The pseudotensor $\beta$ gives the optical activity along a unit vector $\mathbf s$ as $\beta(\mathbf s)=s_m\beta_{ml}s_l$, which sets the rotation where linear birefringence vanishes. For aligned achiral V pairs, the outer black points in Fig. 1 mark opposite activities along two mirror-related directions. Opening a cone about either direction (blue) reduces the mean to zero at the hemisphere, which already samples every axis because $\beta(-\mathbf s)=\beta(\mathbf s)$.

The chiral twisted pair (orange) adds a trace: its curves merge at $\operatorname{tr}\beta/3$, in the plotted units. Three times this level, minus the two orange starting values, gives the activity along $z$, which is zero within reading accuracy. At every angle, the vertical gap between the orange curves equals the height of the solid blue curve. Averaging therefore removes the anisotropic part identically in both systems; chirality permits the part that remains.

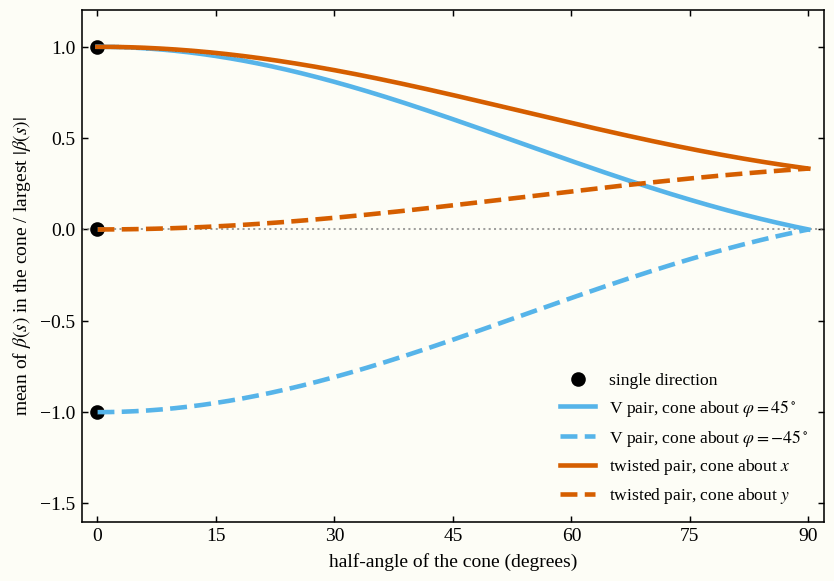

**Figure 1.** Solid-angle mean of $\beta(\mathbf s)$ against cone half-angle, calculated for model pairs of coupled dipole oscillators. Each system is normalized to its own largest $|\beta(\mathbf s)|$. Blue: V pair, with cone axes in the $xy$ plane at azimuth $\varphi$ from $x$. Orange: twisted pair. Solid and dashed lines distinguish cone axes; black points denote single directions.